\section*{Appendix: Triplet terms of $f^2$ from the class measure of SO(3)}

\subsection*{Problem}

Model Pr$^{3+}$ as two equivalent electrons with $l=3$ outside closed shells, in $LS$ coupling. Angular momenta are in units of $\hbar$.

(a) Derive the invariant class measure of SO(3) and use characters to find the triplet terms.

(b) Find their level shifts, to first order within each term, under
\begin{equation}
H=\zeta\,(\mathbf l_1\cdot\mathbf s_1+\mathbf l_2\cdot\mathbf s_2),
\end{equation}
with an assumed model parameter $\zeta=90$~meV.

\subsection*{Solution}

\paragraph{Class measure.}
A rotation by $a$ about the unit vector $\mathbf n$ corresponds to the unit quaternions $\pm(\cos(a/2),\mathbf n\sin(a/2))$. Multiplication by a unit quaternion is an isometry of the three-sphere, so the surface element $\frac12\sin^2(a/2)\,da\,d\Omega_{\mathbf n}$ is invariant. The range $0\le a\le\pi$ covers each rotation once, apart from a set of measure zero, and $a$ labels the conjugacy classes. Integrating over $\mathbf n$ and normalising to unity gives
\begin{equation}
d\mu=\frac{2}{\pi}\sin^2\frac a2\,da=\frac{1-\cos a}{\pi}\,da .
\end{equation}
For integer $l\ge0$ the characters are
\begin{equation}
\chi_l(a)=\sum_{m=-l}^{l}e^{-ima}=\frac{\sin[(l+\frac12)a]}{\sin(a/2)} .
\end{equation}
The measure cancels their denominators:
\begin{equation}
\int\chi_l\chi_{l'}\,d\mu=\frac2\pi\int_0^\pi\sin[(l+\tfrac12)a]\sin[(l'+\tfrac12)a]\,da=\delta_{ll'} .
\end{equation}
A representation with character $\chi$ therefore contains angular momentum $L$ with multiplicity $\int\chi\chi_L\,d\mu$, the coefficient of $\chi_L$ in $\chi$.

\paragraph{Clebsch--Gordan series.}
Take $l_1\ge l_2$. Pairing $m$ with $-m$ in $\chi_{l_2}$ and using the sine addition formula gives
\begin{equation}\label{eq:cg}
\chi_{l_1}\chi_{l_2}=\sum_{m=-l_2}^{l_2}\frac{\sin[(l_1+m+\frac12)a]}{\sin(a/2)}=\sum_{L=|l_1-l_2|}^{l_1+l_2}\chi_L .
\end{equation}

\paragraph{(a) Triplet terms.}
Triplet spin states are symmetric under exchange, so the Pauli principle requires antisymmetric orbital states, $|m,m'\rangle-|m',m\rangle$ with $m<m'$. A rotation about $z$ multiplies each by $e^{-i(m+m')a}$. The sum over these pairs is half the double sum with its diagonal removed:
\begin{equation}
\chi_A(a)=\tfrac12\left[\chi_l(a)^2-\chi_l(2a)\right].
\end{equation}
In $\sum_{L=0}^{2l}(-1)^L\chi_L(a)$ the coefficient of $e^{-iMa}$ is $\sum_{L=|M|}^{2l}(-1)^L$, which is 1 for even $M$ and 0 for odd $M$. This alternating sum thus equals $\chi_l(2a)$, and Eq.~\eqref{eq:cg} yields
\begin{equation}
\chi_A=\sum_{L=0}^{2l}\frac{1-(-1)^L}{2}\,\chi_L=\chi_1+\chi_3+\dots+\chi_{2l-1}.
\end{equation}
For $l=3$ the triplet terms are $^3P$, $^3F$ and $^3H$, each occurring once. They hold $3+7+11=21$ orbital states, equal to the number of pairs $l(2l+1)$, and 63 states including spin.

The plot below shows $\chi_A(a)=\frac12[\chi_l(a)^2-\chi_l(2a)]$ for $l=3$ over $0\le a\le\pi$, together with $\chi_1$, $\chi_3$ and $\chi_5$, which add up to it at every angle. At $a=0$ each $\chi_L$ equals the dimension $2L+1$ of its representation, so $\chi_A$ starts at the number of antisymmetric orbital states, 21.

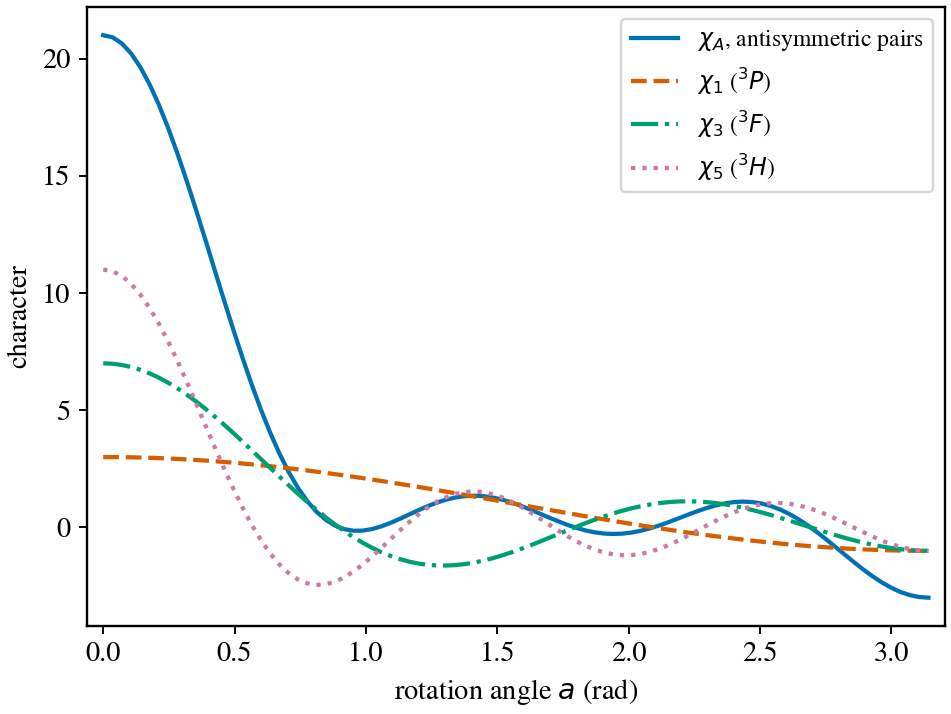

\paragraph{(b) Level shifts.}
With $\mathbf L=\mathbf l_1+\mathbf l_2$ and $\mathbf S=\mathbf s_1+\mathbf s_2$,
\begin{equation}
H=\frac\zeta2\,\mathbf L\cdot\mathbf S+\frac\zeta2\,(\mathbf l_1-\mathbf l_2)\cdot(\mathbf s_1-\mathbf s_2).
\end{equation}
The second part is odd under spin exchange and has no matrix elements between triplets. For $S=1$ and $L\ge1$, Eq.~\eqref{eq:cg} gives $J=L-1,L,L+1$, where $\mathbf J=\mathbf L+\mathbf S$. Squaring $\mathbf J$ gives the shift from the unperturbed term energy,
\begin{equation}
\Delta E_J=\frac\zeta4\left[J(J+1)-L(L+1)-2\right].
\end{equation}
For $^3H_4$, $\Delta E_4=-3\times90~\mathrm{meV}=-270~\mathrm{meV}$. The nine shifts of the model are:

\begin{center}
\begin{tabular}{lcrrr}
\hline
Term & $J$ & $\Delta E_{L-1}$ (meV) & $\Delta E_{L}$ (meV) & $\Delta E_{L+1}$ (meV)\\
\hline
$^3P$ & 0, 1, 2 & $-90$ & $-45$ & $45$\\
$^3F$ & 2, 3, 4 & $-180$ & $-45$ & $135$\\
$^3H$ & 4, 5, 6 & $-270$ & $-45$ & $225$\\
\hline
\end{tabular}
\end{center}

Weighted by $2J+1$, the shifts of each term sum to zero. Adjacent levels are separated by $\Delta E_J-\Delta E_{J-1}=\zeta J/2$, so in the model $^3H_5$ lies 225~meV above $^3H_4$, and $^3H_6$ a further 270~meV higher.